# Reciprocal retention times of a trench DRAM cell with two bistable defects

## 1. Model and conventions

- One storage node with constant capacitance $C_s$. Every retention interval starts from the same written voltage.
- The read fails once the node voltage has dropped by $\Delta V$. The critical charge is $Q_c=C_s\,\Delta V$, the same in every interval.
- Leakage currents count as positive when they reduce the stored charge.
- Three parallel leakage paths:
  - a background path with current $I_0>0$, present in every state;
  - a junction defect J, which adds $i_J>0$ when on and nothing when off;
  - a gate-edge defect G, which adds $i_G>0$ when on and nothing when off.
- State label $ab$: $a=1$ means J on, $b=1$ means G on. Retention time in that state: $t_{ab}$.
- Each defect keeps its state during an interval and may change between intervals. Currents are constant during an interval.
- "Independent" means here that the current added by one defect does not depend on the state of the other.

Model values, all assumed:

| Quantity | Assumed value |
|---|---|
| $C_s$ | 3 × 10⁻¹⁴ F |
| $\Delta V$ | 0.4 V |
| $I_0$ | 4 × 10⁻¹⁴ A |
| $i_J$ | 2 × 10⁻¹⁴ A |
| $i_G$ | 6 × 10⁻¹⁴ A |

They give $Q_c=$ 1.20 × 10⁻¹⁴ C. All numbers below belong to this model cell.

**Task.** Three retention times are known:

- $t_{00}=$ 0.300 s,
- $t_{10}=$ 0.200 s,
- $t_{01}=$ 0.120 s.

Find $t_{11}$, the retention time with both defects on.

## 2. An attempt that is wrong

**Warning: this section contains an error and ends in a wrong answer.**

**W1.** Keep G off and let J switch. The cell shows the currents

$$B_J(a)=\frac{Q_c}{t_{a0}}=I_0+a\,i_J .$$

Call $B_J$ the current of the junction branch.

**W2.** Keep J off and let G switch. In the same way,

$$B_G(b)=\frac{Q_c}{t_{0b}}=I_0+b\,i_G .$$

Call $B_G$ the current of the gate-edge branch.

**W3.** The branches are parallel, so their currents add:

$$I_{ab}=B_J(a)+B_G(b).$$

**W4.** Divide by $Q_c$ and set $a=b=1$:

$$\frac1{t_{11}}=\frac1{t_{10}}+\frac1{t_{01}}\qquad\text{(wrong)}.$$

With the known times this gives $t_{11}=$ 0.0750 s. **This answer is wrong.**

## 3. The symptom

Apply W3 to a state whose retention time is already known. For $a=b=0$ it gives

$$\frac1{t_{00}}=\frac1{t_{00}}+\frac1{t_{00}} .$$

No finite $t_{00}$ satisfies this. In numbers: W3 returns 0.150 s for the state with both defects off, while the input was 0.300 s.

A second check removes a defect. Let $i_G\to0$. Switching G then changes nothing, so $t_{11}$ must tend to $t_{10}$. But $t_{01}$ tends to $t_{00}$, and W4 gives

$$\frac1{t_{11}}\to\frac1{t_{10}}+\frac1{t_{00}} .$$

A defect without current would still shorten the retention time.

**A check that misses the slip.** Suppose all four times are computed from W3. The currents are then $2I_0+a\,i_J+b\,i_G$, and

$$I_{00}+I_{11}-I_{10}-I_{01}=0 .$$

The doubled background cancels. Consistency among four times from the same faulty model therefore says nothing about the background. Comparison with a known time does: insert the three known times together with the wrong $t_{11}$, and

$$\frac1{t_{00}}+\frac1{t_{11}}-\frac1{t_{10}}-\frac1{t_{01}}=\frac1{t_{00}}\neq0 .$$

The residual is one background rate, which names the culprit.

## 4. The faulty line

The fault is in **W3**.

- W1 and W2 are correct as statements about the whole cell. $B_J(a)$ is the total node current with G off, and $B_G(b)$ is the total node current with J off.
- Neither is the current of a separate branch. Both contain the current $I_0$ of the same background path.
- Adding them counts that path twice, once for each defect.

Kirchhoff's current law at the storage node takes each path once. The repaired line is

$$I_{ab}=B_J(a)+B_G(b)-I_0 .$$

## 5. Mended derivation

**Step 1: node current.** The three paths add:

$$I_{ab}=I_0+a\,i_J+b\,i_G .$$

**Step 2: retention time.** The current is constant during the interval, so the charge lost after time $t$ is $I_{ab}t$. Failure occurs when it equals $Q_c$:

$$t_{ab}=\frac{Q_c}{I_{ab}} .$$

**Step 3: rates.** Define $r_0=I_0/Q_c$, $r_J=i_J/Q_c$ and $r_G=i_G/Q_c$. Then

$$\frac1{t_{ab}}=r_0+a\,r_J+b\,r_G .$$

The reciprocal time is linear in the state labels.

**Step 4: sum rule.** Add the two states with equal labels, then the two with unequal labels:

$$\frac1{t_{00}}+\frac1{t_{11}}=2r_0+r_J+r_G,\qquad
\frac1{t_{10}}+\frac1{t_{01}}=2r_0+r_J+r_G .$$

Hence

$$\boxed{\frac1{t_{00}}+\frac1{t_{11}}=\frac1{t_{10}}+\frac1{t_{01}}}$$

**Step 5: the unknown time.** Solve for $t_{11}$:

$$t_{11}=\frac{t_{00}\,t_{10}\,t_{01}}{t_{00}t_{10}+t_{00}t_{01}-t_{10}t_{01}} .$$

The known times give $t_{11}=$ 0.100 s. Direct division of $Q_c$ by the current $I_0+i_J+i_G$ gives 0.100 s, the same value.

**Consequences.**

- *Labels are not needed for the test.* Since $i_J,i_G>0$, state 00 has the longest time and state 11 the shortest. Sort four distinct times as $T_1>T_2>T_3>T_4$. The rule reads $1/T_1+1/T_4=1/T_2+1/T_3$.
- *Labels are not supplied by the test.* Exchanging $i_J$ and $i_G$ leaves the set of four times unchanged. The times alone do not tell which middle level belongs to the junction.
- *Times fix rates, not currents.* Multiplying $Q_c$ and all currents by one factor leaves every time unchanged.
- *Steps are equal in reciprocal time, not in time.* Switching J on shortens retention by
$$t_{0b}-t_{1b}=r_J\,t_{0b}\,t_{1b} .$$
With G off the step is 0.100 s; with G on it is 0.0200 s. One defect thus produces two step heights, with no change in its current.
- *Multiplying ratios fails too.* From Step 3,
$$\frac1{t_{10}t_{01}}-\frac1{t_{00}t_{11}}=r_Jr_G>0,$$
so $t_{11}>t_{10}t_{01}/t_{00}$. Treating each defect as a fixed shortening factor gives 0.0800 s here, which is too short.

## 6. Size of the error

W3 gives the current $I_{ab}+I_0$ instead of $I_{ab}$. The relative error of the time is

$$\frac{t_{ab}^{\rm wrong}-t_{ab}}{t_{ab}}=\frac{I_{ab}}{I_{ab}+I_0}-1=-\frac{I_0}{I_{ab}+I_0}=-\frac{t_{ab}}{t_{00}+t_{ab}} .$$

| State | Correct time (s) | Time from W3 (s) | Relative error (%) |
|---|---|---|---|
| 00 | 0.300 | 0.150 | −50 |
| 10 | 0.200 | 0.120 | −40 |
| 01 | 0.120 | 0.0857 | −28.6 |
| 11 | 0.100 | 0.0750 | −25 |

For the requested state 11 the error is

$$-\frac{I_0}{2I_0+i_J+i_G} .$$

Its magnitude stays below $1/2$ for positive defect currents. It tends to $1/2$ when both defect currents vanish, and to zero when $I_0$ vanishes. The slip does most harm where the defects matter least.

Step W4 is plotted here against the correct $t_{11}$ from Step 2 as $i_G$ varies, with $I_0=$ 4 × 10⁻¹⁴ A, $i_J=$ 2 × 10⁻¹⁴ A and $Q_c=$ 1.20 × 10⁻¹⁴ C held fixed. As $i_G\to0$ the correct time rises to $t_{10}=$ 0.200 s, while the wrong one reaches only 0.120 s. The two curves draw together as $i_G$ grows.

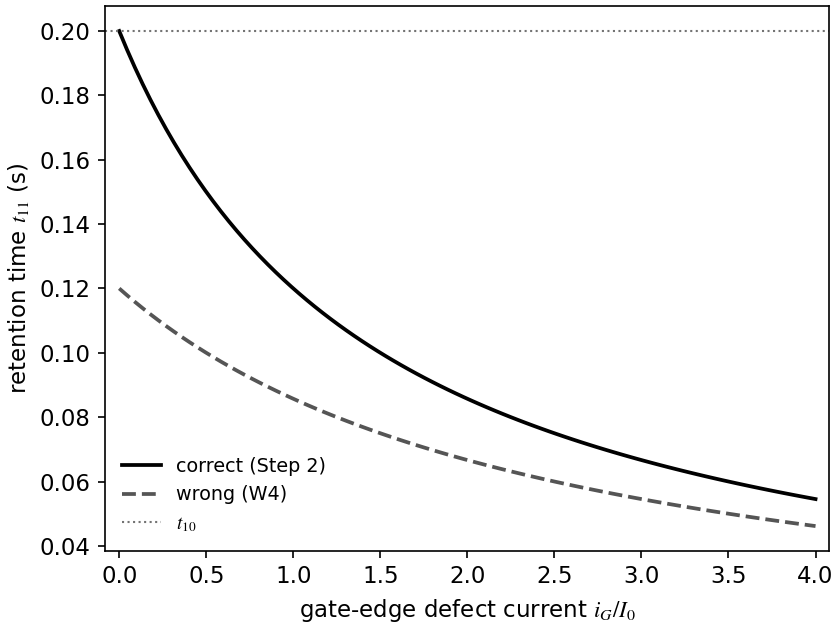

**Effect on a pass/fail decision.** Take a refresh interval of 0.09 s. The correct $t_{11}$ exceeds it: the cell has lost 90 % of its critical charge when refresh comes, and passes. The wrong $t_{11}$ lies below it, and the cell is rejected.

**The slip used backwards.** Let $t_{00}$, $t_{10}$ and $t_{11}$ be known and $t_{01}$ be sought. The sum rule gives

$$\frac1{t_{01}}=\frac1{t_{00}}+\frac1{t_{11}}-\frac1{t_{10}} .$$

W4 would give $1/t_{01}=1/t_{11}-1/t_{10}=r_G$, which leaves out the background. The result is 0.200 s instead of 0.120 s. The relative error is now $+I_0/i_G$, here 66.7 %. It has the opposite sign and grows without bound as $i_G\to0$.

## 7. More than two defects

Let $k$ defects have labels $s_j\in\{0,1\}$ and rates $r_j=i_j/Q_c>0$. The same premises give

$$\frac1{t(s)}=r_0+\sum_{j=1}^{k}s_jr_j .$$

**Number of levels.** There are $2^k$ states, hence at most $2^k$ distinct retention times. Fewer appear when two subsets of defects have equal total rates. Example for $k=2$: if $r_J=r_G$, the middle levels merge, and the merged time is the harmonic mean of $t_{00}$ and $t_{11}$.

**Number of parameters.** The $k+1$ rates $r_0,r_1,\dots,r_k$ fix all levels. They follow from $k+1$ labelled times: the time with all defects off gives $r_0$, and the time $t_j$ with defect $j$ alone on gives $r_j=1/t_j-r_0$.

**Number of constraints.** The $2^k$ reciprocal times obey $2^k-k-1$ independent linear relations. For $k=2$ this is one relation, the sum rule. For $k=3$ there are four.

**Prediction.** With $m\ge1$ defects on,

$$\frac1{t(s)}=\sum_{j\ \rm on}\frac1{t_j}-(m-1)\,r_0 .$$

Each single-defect time brings in the background once. One copy must stay, so $m-1$ copies are subtracted. Omitting the subtraction gives the relative error

$$-\frac{(m-1)I_0}{mI_0+\sum_{j\ \rm on}i_j} .$$

**Example.** Add a third defect with an assumed current of 3 × 10⁻¹⁴ A to the model cell. With all three on, the correct time is 0.0800 s. The slip gives 0.0522 s, an error of −34.8 %.

## 8. What the premises do

**State frozen during the interval.** Let G be off and let J be on for a fraction $p$ of the interval that ends in failure. The charge balance is $Q_c=I_0t+i_J\,p\,t$, so

$$\frac1t=\frac1{t_{00}}+p\left(\frac1{t_{10}}-\frac1{t_{00}}\right).$$

The time lies between the two levels for $0<p<1$. Example: J is on for the first 0.1 s and then off. Failure comes at 0.250 s, with $p=$ 0.400. Such an interval is not one of the four levels and must not be entered in the sum rule.

**Constant currents.** This premise can be relaxed if all paths share one voltage dependence. Let $y$ be the voltage drop divided by $\Delta V$, and let every current carry the same factor $g(y)>0$. Then

$$Q_c\frac{dy}{dt}=g(y)\,I_{ab}\quad\Rightarrow\quad
t_{ab}=\frac{Q_{\rm eff}}{I_{ab}},\qquad Q_{\rm eff}=Q_c\int_0^1\frac{dy}{g(y)} .$$

$Q_{\rm eff}$ is the same in all four states, so the sum rule survives. For $g=e^{-y}$ one finds $Q_{\rm eff}=(e-1)Q_c$.

**Unequal voltage dependences.** Let the background and J stay constant, but let G carry $i_GV/V_1$, with an assumed written voltage $V_1=$ 1.0 V. With $u=V/V_1$ and $u_f=1-\Delta V/V_1$,

$$t_{a1}=C_sV_1\int_{u_f}^{1}\frac{du}{I_0+a\,i_J+i_Gu}
=\frac{C_sV_1}{i_G}\ln\frac{I_0+a\,i_J+i_G}{I_0+a\,i_J+i_Gu_f} .$$

The combination $1/t_{00}+1/t_{11}-1/t_{10}-1/t_{01}$ is now 0.00852 s$^{-1}$ instead of zero. Additive currents alone do not secure the rule; the common voltage dependence is needed in this derivation as well.

## 9. Statistics over many intervals

Let J be on in a fraction $p_J$ of the intervals and G in a fraction $p_G$, each frozen within an interval. Averaging Step 3 over intervals gives

$$\left\langle\frac1t\right\rangle=r_0+p_Jr_J+p_Gr_G .$$

This is linear in the labels, so it holds even when the switching of J and G is correlated. The sum rule uses no probabilities at all.

The mean time does need the joint probabilities. For statistically independent switching,

$$\langle t\rangle=(1-p_J)(1-p_G)t_{00}+p_J(1-p_G)t_{10}+(1-p_J)p_Gt_{01}+p_Jp_Gt_{11} .$$

With assumed fractions $p_J=$ 0.5 and $p_G=$ 0.2:

- $\langle1/t\rangle=$ 5.17 s$^{-1}$, whose reciprocal is 0.194 s;
- $\langle t\rangle=$ 0.222 s.

The mean time is the larger of the two, as Jensen's inequality requires for the convex function $1/x$ of the rate $x$.

If the wrong $t_{11}$ replaces the correct one in these averages, $\langle1/t\rangle$ rises by $p_Jp_G\,r_0$, here 0.333 s$^{-1}$. The surplus is again the background rate, weighted by the probability that both defects are on.